\section*{Question}

For a Galilean-invariant Fermi liquid, Landau's relation reads $m^*=m(1+F_1/3)$. What takes its place when $p_F$ is comparable with $mc$, so that the system has Lorentz invariance instead? I would also like to see how the compressibility and the speed of first sound follow, and to have everything checked on an interacting example, say a dilute gas with a contact four-fermion interaction.

\section*{Answer}

The bare mass is replaced by the chemical potential, rest energy included:
\begin{equation}
m^*\equiv\frac{p_F}{v_F}=\mu\left(1+\frac{F_1}{3}\right).
\label{eq:main}
\end{equation}
The reason is that Lorentz invariance ties the momentum density to the energy current, whereas Galilean invariance ties it to the particle current.

\subsection*{Premises and conventions}

I set $\hbar=c=1$ and count all energies with the rest mass. The system is a uniform, isotropic, parity-invariant and unpolarised normal Fermi liquid of spin-$1/2$ particles at zero temperature, with short-range interactions. I write
\begin{equation}
\sum_p\equiv 2\int\frac{d^3p}{(2\pi)^3},\qquad n=\sum_p n_p=\frac{p_F^3}{3\pi^2}.
\end{equation}
The energy density $\mathcal E$ is a smooth functional of the spin-independent occupation $n_p$, and its variations define the quasiparticle energy and the spin-averaged interaction:
\begin{equation}
\delta\mathcal E=\sum_p\varepsilon_p\,\delta n_p,\qquad
\delta\varepsilon_p=\sum_{p'}f_{pp'}\,\delta n_{p'},\qquad f_{pp'}=f_{p'p}.
\label{eq:functional}
\end{equation}
On the Fermi surface $f$ depends on the angle $\theta$ between $\mathbf p$ and $\mathbf p'$. With $v_F=\partial\varepsilon_p/\partial p$ at $p_F$, the conventions are
\begin{equation}
f=\sum_l f_lP_l(\cos\theta),\qquad F_l=Nf_l,\qquad
N=\frac{p_F^2}{\pi^2v_F}=\frac{p_Fm^*}{\pi^2}.
\label{eq:conv}
\end{equation}

\subsection*{Step 1: the energy current}

For slow variations in space, the occupation obeys Landau's kinetic equation. Since the mixed derivatives of $\varepsilon_p$ cancel, it can be written as
\begin{equation}
\partial_tn_p+\nabla_r\cdot(n_p\nabla_p\varepsilon_p)-\nabla_p\cdot(n_p\nabla_r\varepsilon_p)=C_p,
\end{equation}
where the collision term conserves energy, $\sum_p\varepsilon_pC_p=0$. Multiply by $\varepsilon_p$ and sum. By \eqref{eq:functional} the first term gives $\partial_t\mathcal E$. The second gives
\begin{equation}
\nabla_r\cdot\sum_p\varepsilon_pn_p\nabla_p\varepsilon_p-\sum_pn_p\,\nabla_r\varepsilon_p\cdot\nabla_p\varepsilon_p ,
\end{equation}
and the third, after integration by parts in momentum, gives $+\sum_pn_p\nabla_r\varepsilon_p\cdot\nabla_p\varepsilon_p$. The last two sums cancel, which leaves
\begin{equation}
\partial_t\mathcal E+\nabla_r\cdot\mathbf S=0,\qquad
\mathbf S=\sum_p\varepsilon_p\,(\nabla_p\varepsilon_p)\,n_p .
\end{equation}

\subsection*{Step 2: Lorentz invariance}

In a Lorentz-invariant theory the energy-momentum tensor can be chosen symmetric, $T^{0i}=T^{i0}$. Momentum density therefore equals energy current:
\begin{equation}
\sum_p\mathbf p\,n_p=\sum_p\varepsilon_p(\nabla_p\varepsilon_p)\,n_p .
\label{eq:sym}
\end{equation}
This holds for the ground state and for neighbouring uniform distributions, so it may be varied. A change $\delta n_p$ acts on the right both directly and through $\varepsilon$. Comparing the coefficients of $\delta n_p$ gives
\begin{equation}
\mathbf p=\varepsilon_p\nabla_p\varepsilon_p+\sum_{p'}n_{p'}\left[f_{pp'}\nabla_{p'}\varepsilon_{p'}+\varepsilon_{p'}\nabla_{p'}f_{pp'}\right].
\end{equation}
The bracket is the total derivative $\nabla_{p'}(\varepsilon_{p'}f_{pp'})$. Integrate by parts and use $\nabla_{p'}n_{p'}=-\hat{\mathbf p}'\,\delta(p'-p_F)$:
\begin{equation}
\mathbf p=\varepsilon_p\nabla_p\varepsilon_p+\sum_{p'}f_{pp'}\,\varepsilon_{p'}\,\hat{\mathbf p}'\,\delta(p'-p_F).
\end{equation}
Now put $\mathbf p$ on the Fermi surface, where both energies equal $\mu$, and project on $\hat{\mathbf p}$. The radial integral supplies $p_F^2/\pi^2$, and the angular average of $f\cos\theta$ is $f_1/3$. Hence
\begin{equation}
p_F=\mu v_F+\mu\,\frac{p_F^2}{\pi^2}\,\frac{f_1}{3}
=\mu v_F\left(1+\frac{F_1}{3}\right),
\end{equation}
where the last form uses $p_F^2/\pi^2=Nv_F$. Division by $v_F$ gives \eqref{eq:main}.

Under Galilean invariance, \eqref{eq:sym} is replaced by $\sum_p\mathbf p\,n_p=m\sum_p(\nabla_p\varepsilon_p)n_p$. The same variation then produces $m$ where $\mu$ stands above, which is the relation you quoted.

\subsection*{Step 3: compressibility}

Increase $p_F$ by $\delta p_F$. The density grows by $\delta n=p_F^2\,\delta p_F/\pi^2$. The chemical potential $\mu=\varepsilon_{p_F}$ changes because the Fermi surface moves and because the added particles shift $\varepsilon_p$. The added shell is isotropic, so only $f_0$ survives the angular average:
\begin{equation}
\delta\mu=v_F\,\delta p_F+f_0\,\delta n .
\end{equation}
Therefore
\begin{equation}
\frac{d\mu}{dn}=\frac{\pi^2v_F}{p_F^2}+f_0=\frac{1+F_0}{N}
=\frac{\pi^2(1+F_0)}{p_Fm^*}.
\label{eq:comp}
\end{equation}

\subsection*{Step 4: first sound}

Let collisions be frequent enough for local equilibrium, with thermal corrections to the equation of state and dissipation dropped. To first order in the flow, the stress is $T^{ij}=P\delta_{ij}$. Conservation of energy and momentum gives
\begin{equation}
\partial_t^2\,\delta\mathcal E=\nabla^2\delta P=\frac{dP}{d\mathcal E}\,\nabla^2\delta\mathcal E ,
\end{equation}
so $c_1^2=dP/d\mathcal E$. At zero temperature $d\mathcal E=\mu\,dn$ and $P=n\mu-\mathcal E$, hence $dP=n\,d\mu$. With \eqref{eq:comp} and $n=p_F^3/3\pi^2$,
\begin{equation}
c_1^2=\frac n\mu\frac{d\mu}{dn}=\frac{p_F^2(1+F_0)}{3\mu m^*}
=\frac{v_F^2}{3}(1+F_0)\left(1+\frac{F_1}{3}\right).
\label{eq:sound}
\end{equation}
The last form follows from \eqref{eq:main}. For free massless particles $F_0=F_1=0$ and $\mu=m^*=p_F$, so $c_1^2=1/3$.

\subsection*{Step 5: a contact four-fermion gas}

Take Dirac particles of mass $m$ with no antiparticles present, and the interaction energy density
\begin{equation}
\mathcal H_{\rm int}=\frac G2:\!(\bar\psi\gamma^\alpha\psi)(\bar\psi\gamma_\alpha\psi)\!:\,,\qquad G>0 .
\end{equation}
The metric is $(+,-,-,-)$, and the normal ordering refers to the free vacuum. I treat the gas as dilute in the sense that all results are kept to first order in $G$. Let $E_p=\sqrt{p^2+m^2}$, $E_F=E_{p_F}$ and $P\cdot P'=E_pE_{p'}-\mathbf p\cdot\mathbf p'$.

To this order the interaction energy is the expectation value in the filled Fermi sea, a direct minus an exchange term. With spinors normalised to $u^\dagger u=1$, the spin sum is $\sum_su\bar u=(\gamma\cdot P+m)/2E_p$. For one pair of momenta, summed over both spins, the direct term is
\begin{equation}
\frac{2P^\alpha}{E_p}\,\frac{2P'_\alpha}{E_{p'}}=\frac{4P\cdot P'}{E_pE_{p'}},
\end{equation}
and the exchange term is
\begin{equation}
\frac{{\rm Tr}\left[(\gamma\cdot P+m)\gamma^\alpha(\gamma\cdot P'+m)\gamma_\alpha\right]}{4E_pE_{p'}}
=\frac{4m^2-2P\cdot P'}{E_pE_{p'}} .
\end{equation}
Subtracting, multiplying by $G$ and averaging over the four spin pairs gives
\begin{equation}
f_{pp'}=G\,\frac{\tfrac32P\cdot P'-m^2}{E_pE_{p'}} .
\label{eq:f}
\end{equation}

This interaction respects \eqref{eq:sym}. To first order, the energy current exceeds $\sum_p\mathbf p\,n_p$ by $\sum_{p}\sum_{p'}n_pn_{p'}\nabla_p(E_pf_{pp'})$. From \eqref{eq:f},
\begin{equation}
\nabla_p(E_pf_{pp'})=\frac{3G}{2}\left(\frac{\mathbf p}{E_p}-\frac{\mathbf p'}{E_{p'}}\right),
\end{equation}
which is odd under exchange of $\mathbf p$ and $\mathbf p'$, so the double sum vanishes.

On the Fermi surface \eqref{eq:f} yields
\begin{equation}
f_0=G\left(\frac32-\frac{m^2}{E_F^2}\right),\qquad
f_1=-\frac{3G}{2}\,\frac{p_F^2}{E_F^2},
\end{equation}
and, to first order, $F_l=p_FE_Ff_l/\pi^2$. Summing \eqref{eq:f} over the Fermi sea removes the term odd in $\mathbf p'$:
\begin{equation}
\varepsilon_p=E_p+G\left(\frac{3n}{2}-\frac{m\,n_s}{E_p}\right),
\end{equation}
\begin{equation}
n_s=\sum_pn_p\frac m{E_p}=\frac{m}{2\pi^2}\left[p_FE_F-m^2\,{\rm arsinh}\frac{p_F}{m}\right].
\end{equation}
Setting $p=p_F$ gives $\mu$. Differentiating gives $v_F$, and from it $m^*=p_F/v_F$:
\begin{equation}
\mu=E_F+\frac{3Gn}{2}-\frac{Gmn_s}{E_F},\qquad
v_F=\frac{p_F}{E_F}\left(1+\frac{Gmn_s}{E_F^2}\right),\qquad
m^*=E_F-\frac{Gmn_s}{E_F}.
\end{equation}
The slope of the spectrum thus fixes $m^*$ without using \eqref{eq:main}. The Landau relation, expanded to the same order, demands $m^*=\mu+E_FF_1/3$. Since $E_FF_1/3=-Gp_F^3/2\pi^2=-3Gn/2$, it is satisfied. Expanding \eqref{eq:sound} likewise gives
\begin{equation}
c_1^2=\frac{p_F^2}{3E_F^2}\left[1+F_0+\frac{F_1}{3}+\frac{2Gmn_s}{E_F^2}\right].
\label{eq:c1model}
\end{equation}

\subsection*{Numerical illustration}

Assume a model gas with $p_F/m=1$ and coupling $Gm^2=0.2$. Then $n/m^3=0.0338$, $n_s/m^3=0.0270$ and $E_F/m=1.41421$. The Landau parameters are $F_0=0.0287$ and $F_1=-0.0215$.

The chemical potential is $\mu/m=1.42053$, and the slope of the spectrum gives $m^*/m=1.41040$. The Landau relation supplies the difference between them: $E_FF_1/3m=-0.01013$, and adding this to $\mu/m$ reproduces $m^*/m$.

The effective mass from the slope of the spectrum is compared with the chemical potential and with the Galilean form $m(1+F_1/3)$, as $p_F/m$ varies at fixed $Gm^2=0.2$. All three meet at $m$ for small $p_F$. As $p_F$ becomes comparable with $m$, $m^*$ rises with $\mu$ and stays a little below it, while the Galilean form falls below $m$.

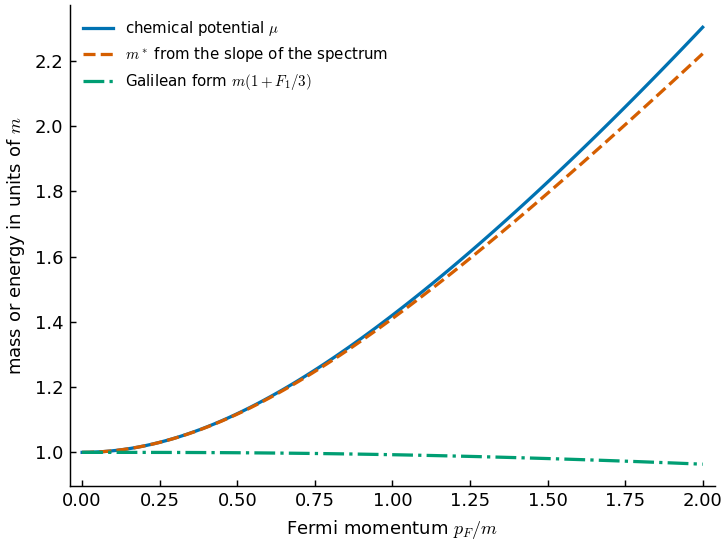

Finally, \eqref{eq:c1model} gives $c_1^2=0.1711$ in units of $c^2$, compared with 0.1667 for the free gas at the same density. In this model the repulsion raises the speed of first sound.